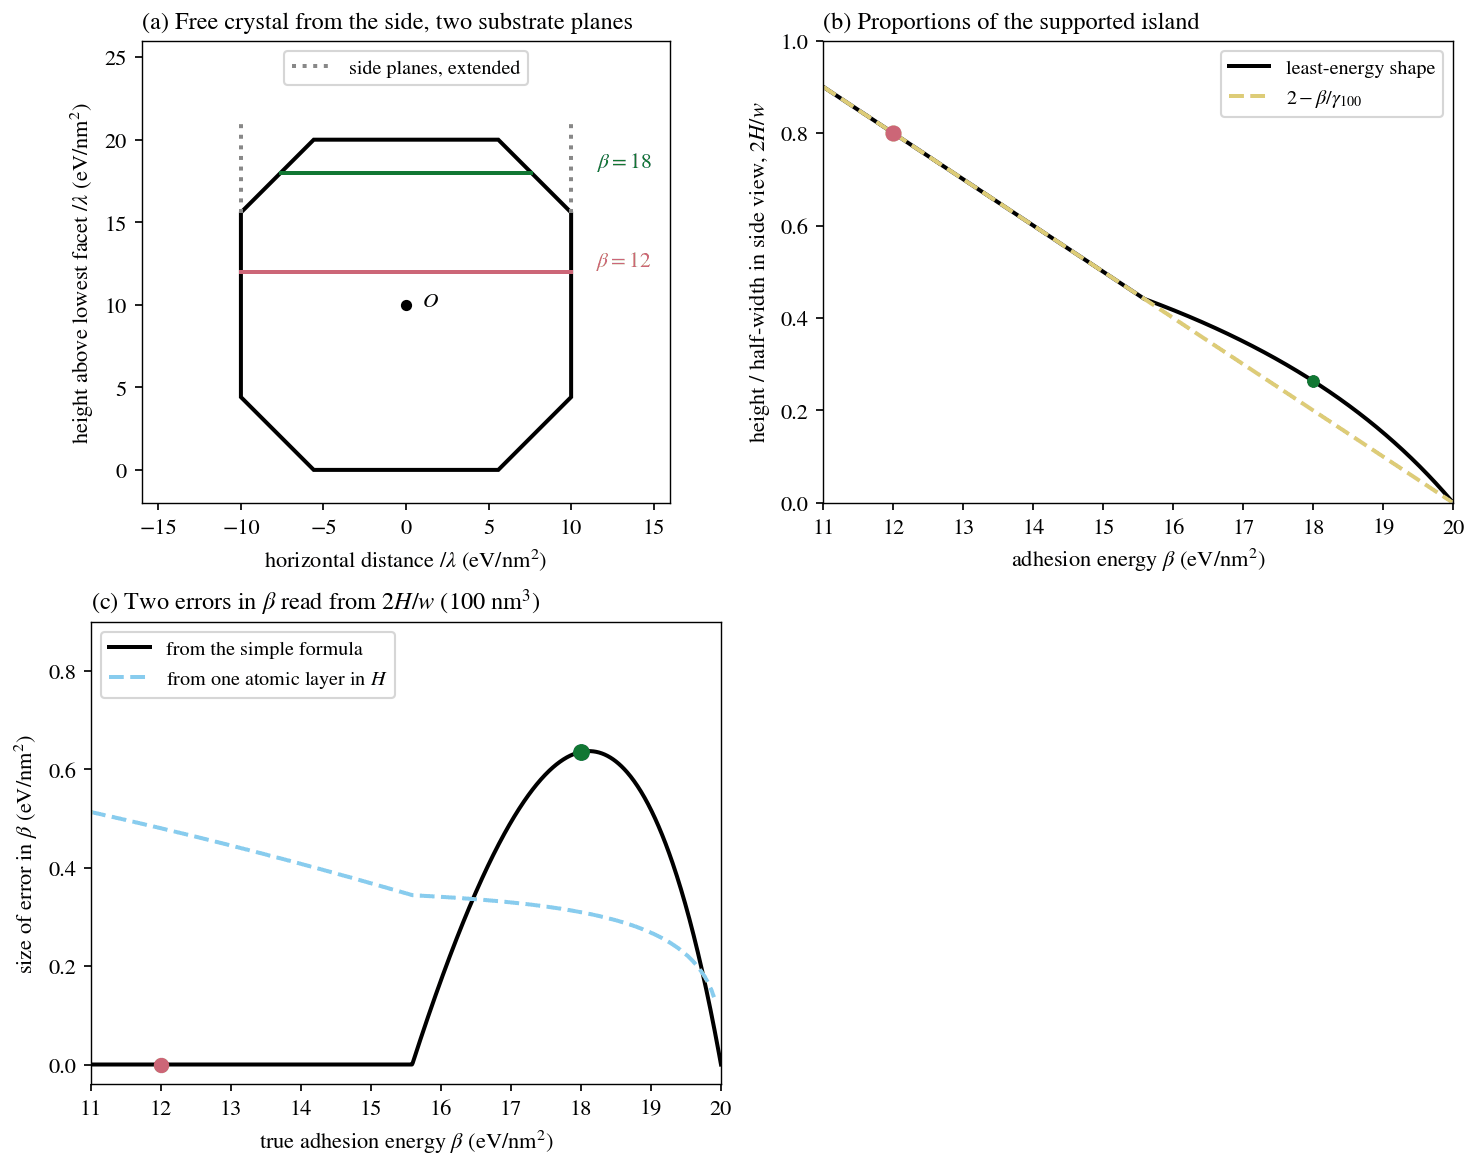

**The task.** A small metal island rests on a flat substrate. Its outline is the part of the crystal in panel (a) above the substrate plane. Here are three such outlines, described by shape alone:

- **P:** flat top, sloping shoulders, then short upright walls down to the substrate.
- **Q:** flat top, sides sloping all the way down; the height is 0.40 of half the base.
- **R:** like Q, but the height is only about a quarter of half the base.

Two of them are drawn in panel (a). Which two? And for which of the three does the dashed line in (b) give the adhesion energy $\beta$ to within the error caused by miscounting the height $H$ by one atomic layer?

**The reasoning.** The crystal is a model fcc metal with the shape of least surface energy at fixed volume, without strain or edge energy. Its top and side facets have surface energy $\gamma_{100}=10$ eV/nm²; lengths in (a) are divided by a common scale $\lambda$.

Only one coloured line ends on upright walls, so P is the salmon cut. For the other, divide the height of crystal above the green line by half the line's length: this is R. Q is not drawn; its substrate plane would lie between the two.

The simple formula, $2H/w = 2-\beta/\gamma_{100}$, takes the width $w$ to be the distance between the upright walls. For P that is true, and the formula is exact. For R the walls are gone. The base is narrower than the gap between the dotted lines, so $2H/w$ comes out larger and the formula returns too small a $\beta$. At the green dot in (c), compare the black curve with the blue one below it: the formula's error is about twice that of a miscounted layer. R fails.

Q has no walls either, but locate 0.40 on the solid curve in (b). The true $\beta$ is about 16.3 eV/nm², while the formula gives $10\,(2-0.40)=16.0$. The error of 0.3 is just below the blue curve there. Q passes.

**The range.** Over the values drawn, the formula is exact from 11 to 15.6 eV/nm², and good enough by the one-layer test up to about 16.5. On an image, that means visible upright walls, or $2H/w$ no smaller than about 0.39. The second limit belongs to islands of 100 nm³: in a larger one a single layer matters less, so the limit moves back towards the kink.

The black curve dips below the blue again near 19.7. One layer in $N$ shifts $\beta$ by $\gamma_{100}(2H/w)/N$, so the two panels give $N\approx10\times0.05/0.19\approx2.6$. An island two or three layers thick is no place to trust a model with continuously variable height.